Strain fluctuations at constant thermodynamic tension

At fixed temperature T and fixed thermodynamic tension t, the strain covariance of a periodic cell of reference volume V0 is

⟨δη_ij δη_kl⟩ = (kT/V0) S_ijkl,

with S the isothermal compliance. At fixed enthalpy the same expression holds for a large cell with the adiabatic compliance. I derive both statements and then apply them to the shear stiffness C′ = (C11 − C12)/2 of a cubic crystal that softens above a martensitic transition. Repeated indices are summed, t:η means t_ij η_ij, k is Boltzmann's constant and δX = X − ⟨X⟩.

1. Cell, strain and energy

The columns of the matrix h are the three cell vectors. A particle sits at r = h s, with s its scaled position in the unit cube. The fixed reference cell is h0, with V0 = det h0 > 0. At equal s, a reference point r0 = h0 s moves to r = D r0, where D = h h0⁻¹. The Lagrangian strain is

η = (DᵀD − 1)/2 = (h0⁻ᵀ hᵀh h0⁻¹ − 1)/2.   (1)

It is symmetric. A rotation R of the cell replaces D by RD and leaves DᵀD, hence η, unchanged.

I treat the particles classically. The momentum conjugate to s is π = hᵀp, because p·dr = p·(h ds) = (hᵀp)·ds. The kinetic energy of a particle of mass m is then πᵀ(hᵀh)⁻¹π/2m. I assume a potential energy that depends on scalar products of the separations between particles and their periodic images. These products contain h through hᵀh, and (1) gives hᵀh = h0ᵀ(1 + 2η)h0. So the energy is a function E(Γ, η) of the scaled phase-space point Γ = (s, π) and of η. The change of variables is canonical, so its Jacobian is 1, and the range of Γ does not depend on h. The free energy at fixed strain is

F(η, T) = −kT ln ∫ dΓ exp[−E(Γ, η)/kT],

where dΓ contains the usual constant that makes the integral dimensionless.

2. The ensemble and its sign convention

The strain has the probability density

p(η) = w(η) exp{−[F(η, T) + V0 t:η]/kT} / Z,   (2)

Z(T, t) = ∫ dη w(η) exp{−[F(η, T) + V0 t:η]/kT}.

Here dη runs over the six independent strain components in a fixed region Ω that belongs to the crystal phase considered. The positive function w is the cell measure, including the Jacobian left after integration over cell rotations. My premises are that w and Ω do not depend on T or t, and that the integrals used below converge and may be differentiated under the integral sign.

The plus sign in (2) fixes the sign of t. Where the exponent is stationary, dF = −V0 t:dη at fixed T, so t is positive in compression. For t = P·1 this agrees with a pressure to first order in the strain: V/V0 = √det(1 + 2η) = 1 + Tr η + …, hence V0 t:η = P V0 Tr η = P(V − V0) + second-order terms.

The compliance therefore carries a minus sign:

S^T_ijkl = −(∂⟨η_ij⟩/∂t_kl)_T.   (3)

One more convention is needed because t is symmetric. For k ≠ l, I define ∂/∂t_kl as half the derivative with respect to the common value t_kl = t_lk. Since t:η contains that value twice, ∂(t:η)/∂t_kl = η_kl for every pair of indices. With the same convention, dψ = (∂ψ/∂t_kl) dt_kl for any function ψ(t), summed over all nine index pairs.

3. Fluctuation formula at fixed temperature

I differentiate ln Z once:

∂ln Z/∂t_kl = −(V0/kT) ⟨η_kl⟩.   (4)

Next I write the mean strain as a quotient, ⟨η_ij⟩ = N_ij/Z, where N_ij is the integral in Z with an extra factor η_ij. Differentiating the exponential in N_ij brings down −(V0/kT)η_kl, so

∂⟨η_ij⟩/∂t_kl = (1/Z) ∂N_ij/∂t_kl − ⟨η_ij⟩ ∂ln Z/∂t_kl
= −(V0/kT) [⟨η_ij η_kl⟩ − ⟨η_ij⟩⟨η_kl⟩].

The bracket is the covariance. With definition (3),

⟨δη_ij δη_kl⟩_T = (kT/V0) S^T_ijkl.   (5)

No expansion in the strain and no large-cell limit entered. The measure w dropped out because it does not depend on t.

4. Connection with the curvature of the free energy

I define the isothermal stiffness C as the inverse of S^T on symmetric tensors. For a large cell it is also the curvature of the free energy. To show this, let F = V0 f(η, T), with f smooth and independent of V0, and let

g(η) = f(η, T) + t:η

have a unique minimum η̄ inside Ω, with positive definite second derivative

A_ijkl = ∂²f/∂η_ij∂η_kl at η̄.

I set η = η̄ + √(kT/V0) y. The linear term vanishes at the minimum, so

V0 g(η)/kT = V0 g(η̄)/kT + ½ y_ij A_ijkl y_kl + terms of order V0^(−1/2).

As V0 grows at fixed y, the last terms vanish and w(η) tends to the constant w(η̄). The distribution of y becomes Gaussian with covariance A⁻¹, by Laplace's method. The strain covariance is thus (kT/V0)A⁻¹ to leading order. Comparison with (5) gives S^T → A⁻¹, that is, C → A.

5. Fixed enthalpy

The enthalpy for this loading is

H(Γ, η) = E(Γ, η) + V0 t:η.

Writing out F in (2) gives Z = ∫dη w ∫dΓ exp(−H/kT). I first collect the thermal responses at fixed t:

α_ij = (∂⟨η_ij⟩/∂T)_t,   K = (∂⟨H⟩/∂T)_t.

With b = 1/kT, differentiation of an average with respect to b at fixed t gives ∂⟨X⟩/∂b = −⟨δX δH⟩ for any X(Γ, η) that does not itself depend on b. Because ∂/∂b = −kT² ∂/∂T,

⟨δη_ij δH⟩ = kT² α_ij,   ⟨δH²⟩ = kT² K.   (6)

The fixed-enthalpy ensemble has the weight w(η) δ(H(Γ, η) − H*), with H* the prescribed value. On this shell exp(−H/kT) is constant. The fixed-enthalpy distribution is therefore the fixed-temperature distribution conditioned on H = H*, and I choose T so that H* is the most probable enthalpy.

For the conditional covariance I use a large-cell premise. Let the phase-space density at given energy and strain be W(E, η) = a exp[V0 m(E/V0, η)], where a and m are smooth functions of E/V0 and η, a is positive, and neither depends on V0 apart from a constant factor in a. The joint density of η and H at fixed T is then proportional to

w(η) W(H − V0 t:η, η) exp(−H/kT).

I assume that its exponent, per unit V0, has a unique interior maximum with negative definite curvature. The argument of section 4 makes η and H jointly Gaussian to leading order. I form the combination

ζ_ij = δη_ij − (⟨δη_ij δH⟩/⟨δH²⟩) δH.

By construction ⟨ζ_ij δH⟩ = 0, and for Gaussian variables zero covariance means independence. Conditioning on H therefore does not change the covariance of ζ. At fixed H the fluctuations of η are those of ζ, so

⟨δη_ij δη_kl⟩_H = ⟨δη_ij δη_kl⟩_T − ⟨δη_ij δH⟩⟨δη_kl δH⟩/⟨δH²⟩.

Inserting (5) and (6),

⟨δη_ij δη_kl⟩_H = (kT/V0) [S^T_ijkl − V0 T α_ij α_kl/K].   (7)

It remains to identify the bracket. Let G = −kT ln Z and define the entropy σ = −(∂G/∂T)_t. Equation (4) gives ∂G/∂t_kl = V0⟨η_kl⟩. Differentiating ln Z with respect to T gives σ = (⟨H⟩ − G)/T, from which T(∂σ/∂T)_t = K. Equality of the mixed second derivatives of G gives

(∂σ/∂t_kl)_T = −V0 (∂⟨η_kl⟩/∂T)_t = −V0 α_kl.

Hence dσ = (K/T) dT − V0 α_kl dt_kl. At constant entropy,

(∂T/∂t_kl)_σ = V0 T α_kl/K.

The chain rule for the mean strain then reads

(∂⟨η_ij⟩/∂t_kl)_σ = −S^T_ijkl + α_ij V0 T α_kl/K.

The adiabatic compliance is S^S_ijkl = −(∂⟨η_ij⟩/∂t_kl)_σ, which is the bracket in (7). Therefore, to leading order for a large cell,

⟨δη_ij δη_kl⟩_H = (kT/V0) S^S_ijkl.   (8)

The constraint on the ensemble is fixed enthalpy, whereas the derivative that defines S^S is taken at fixed entropy.

6. Check on a solvable model

I test (8) on a model with one strain variable x on the real line, w = 1, and

W(E, x) = (E/V0 − cx²/2)ⁿ exp(nγx),

where c > 0 and the first bracket is positive. Let ν = n/V0 be held fixed and θ = νkT.

At fixed T, integration over E gives F = V0cx²/2 − nkTγx plus a function of T. The weight in x is Gaussian with mean x̄ = (γθ − t)/c and variance kT/(V0c), so S^T = 1/c. Also α = γνk/c, and for large n

K/V0 = νk + (cx̄ + t)α = νk(1 + γ²θ/c).

The thermodynamic relation gives

S^S = 1/c − (γ²θ/c²)/(1 + γ²θ/c) = 1/(c + γ²θ).

Now I compute directly at fixed enthalpy. The weight is exp[n q(x)], with

q(x) = ln(H*/V0 − tx − cx²/2) + γx.

The argument of the logarithm equals θ at x̄ when H*/V0 = θ + cx̄²/2 + tx̄. There q′ = −(t + cx̄)/θ + γ = 0 and q″ = −c/θ − γ². The leading variance is

1/[n(c/θ + γ²)] = (kT/V0)/(c + γ²θ),

in agreement with (8).

7. The soft shear of a cubic crystal

I now take a cubic crystal in a cubic reference cell with edges along the crystal axes, under zero or hydrostatic t. The region Ω and the measure w share the cubic symmetry. Then S_1111 = S_2222 = S11, S_1122 = S12, and α_ij = α δ_ij. The strain

u = η_11 − η_22

has zero mean, since exchanging the axes 1 and 2 reverses its sign. From (5),

⟨u²⟩ = (kT/V0)(S_1111 + S_2222 − 2S_1122) = (2kT/V0)(S11 − S12).

To invert the compliance I apply C to the tensor e = diag(1, −1, 0). Cubic symmetry gives C:e = (C11 − C12)e. Applying the inverse tensor gives S:e = e/(C11 − C12), whose 11 component reads S11 − S12 = 1/(C11 − C12). With C′ = (C11 − C12)/2,

⟨u²⟩ = kT/(V0 C′),   or   C′ = kT/(V0⟨u²⟩).   (9)

The second strain of the same doublet, v = (2η_33 − η_11 − η_22)/√3, has the variance

(kT/3V0)(6S11 − 6S12) = (2kT/V0)(S11 − S12),

which equals that of u. Averaging both gives C′ = 2kT/(V0⟨u² + v²⟩).

The adiabatic correction to the compliance of u is proportional to (α_11 − α_22)², which is zero. The isothermal and adiabatic values of C′ are equal, and (9) holds in both ensembles, at fixed enthalpy to leading order for a large cell.

8. Numerical illustration: softening above a martensitic transition

I use a model cubic contact metal at t = 0, with an assumed martensitic transition at 300 K. Above it, I assume the linear softening law

C′(T) = A(T − T0),   A = 0.05 GPa/K,   T0 = 250 K.

The cubic reference cell has an edge of 3 nm at both temperatures below, so V0 = 27 nm³. Equation (9) becomes

⟨u²⟩ = kT/[V0 A(T − T0)].

Its temperature dependence is the factor T/(T − T0), whose derivative is −T0/(T − T0)². This is negative, so the fluctuation grows on cooling although kT falls.

At 600 K:
C′ = 17.5 GPa
⟨u²⟩ = 1.75 × 10⁻⁵
root-mean-square u = 0.419 percent

At 320 K:
C′ = 3.50 GPa
⟨u²⟩ = 4.68 × 10⁻⁵
root-mean-square u = 0.684 percent

Cooling multiplies the variance by 2.67. This is the product of the thermal factor 0.533 and the softening factor C′(600 K)/C′(320 K) = 5. These numbers belong to the model, through its assumed A and T0.

The variance ⟨u²⟩ rises ever more steeply as the crystal cools from 600 K to the transition at 300 K, whereas it would fall in proportion to T if C′ kept its value at 600 K. Both cases are plotted against temperature for the cell with an edge of 3 nm, and the softening curve uses A = 0.05 GPa/K and T0 = 250 K.

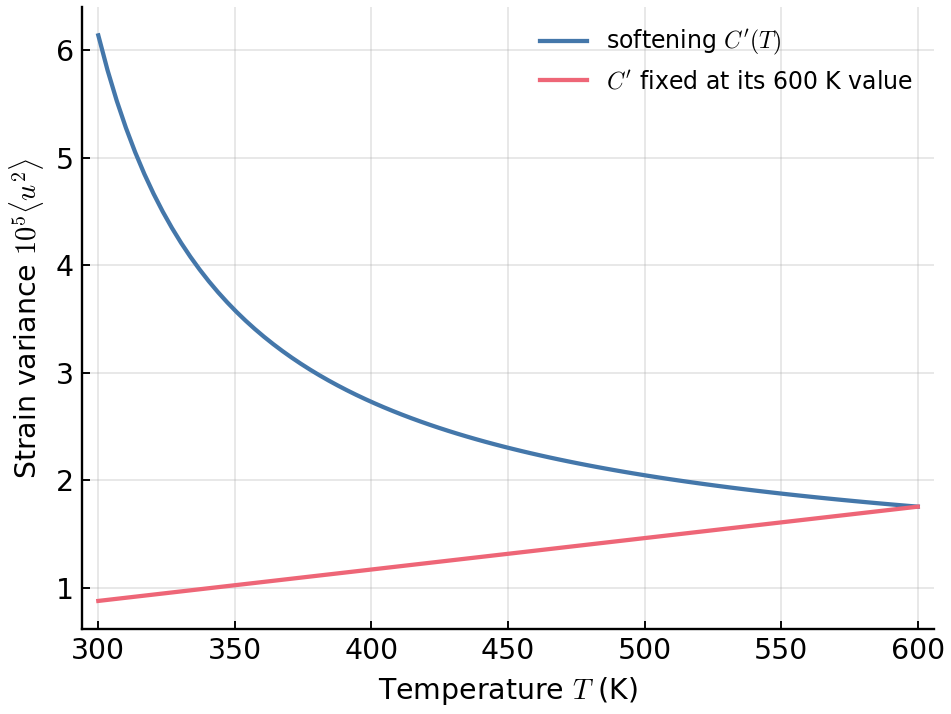

